# How far out must the cut-off be?

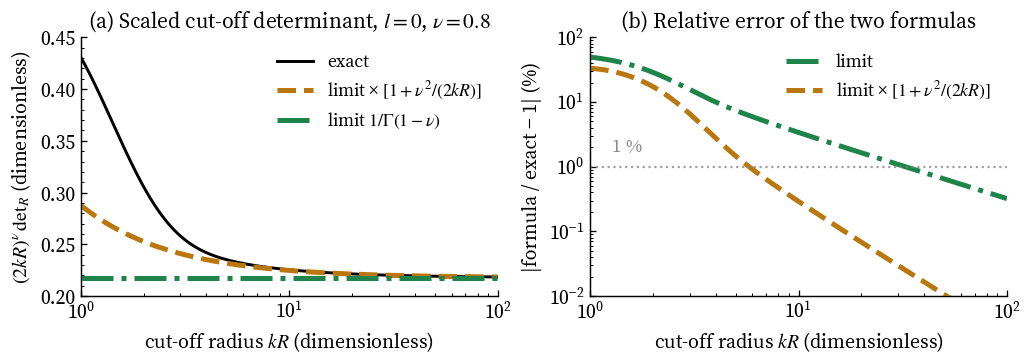

**Problem.** An electron with $l=0$ feels the attraction $-Z/r$ only inside a radius $R$; beyond it the potential is zero. At energy $E=-k^2/2$ (Hartree atomic units), let $\det_R$ be the determinant of one minus the free Green's function times this potential. It vanishes when the cut-off well has a level at $E$. With $\nu=Z/k$, its behaviour at large $kR$ is

$$(2kR)^{\nu}\,{\det}_R\simeq\frac{1}{\Gamma(1-\nu)}\left[1+\frac{\nu^2}{2kR}\right].$$

For $Z=1$ and $k=1.25$, so that $\nu=0.8$:

1. From which $R$ is the error below 1 %, with and without the bracket?
2. Find $\det_R$ at $R=8$ bohr to within 1 %.
3. What does a tolerance of 0.1 % cost?

## Solution

**1. The range.** Follow the dotted line in panel (b). The orange curve, with the bracket, crosses it near $kR=6$, which means $R\approx6/1.25\approx5$ bohr.

For the green curve the crossing can be calculated first. Without the bracket, the leading error is the missing term:

$$\frac{0.8^2}{2kR}=0.01\quad\Rightarrow\quad kR=32,\qquad R\approx26\ \text{bohr}.$$

The green crossing in the figure confirms this. One extra term therefore shortens the necessary radius about fivefold.

**2. The value.** Here $kR=10$. At this abscissa the green curve lies above the dotted line and the orange one below it, so the bracket is needed:

$${\det}_R\approx20^{-0.8}\times0.2178\times1.032=0.0205.$$

The sign of the remaining error takes both panels. At the left of panel (a), black runs clearly above orange. If the two crossed before $kR=10$, the error would pass through zero and the orange curve in panel (b) would plunge there. It has no such dip, so black is still above and this result is slightly too small.

**3. The tighter tolerance.** The slopes in panel (b) set the price. Towards the right, green falls by one decade per decade of $kR$, as an error proportional to $1/(kR)$ must. A tenfold gain in accuracy costs a tenfold radius, $kR\approx320$, well outside the panel.

Orange falls about twice as steeply, because its first missing term is of order $1/(kR)^2$. The same gain should cost only a factor $\sqrt{10}\approx3.2$, which takes $kR$ from 6 to about 19. Now find where orange actually meets $10^{-1}$ %. It does so a little sooner, since just below the dotted line the curve is still steeper than its final slope. The estimate errs on the safe side.

## Result

For $l=0$ and $\nu=0.8$, at 1 % tolerance:

- **$kR\gtrsim32$:** the constant $1/\Gamma(1-\nu)$ is enough.
- **$6\lesssim kR\lesssim32$:** include the bracket.
- **$kR\lesssim6$:** use the exact determinant. At the left edge of panel (b), the extra term removes only about a third of the error.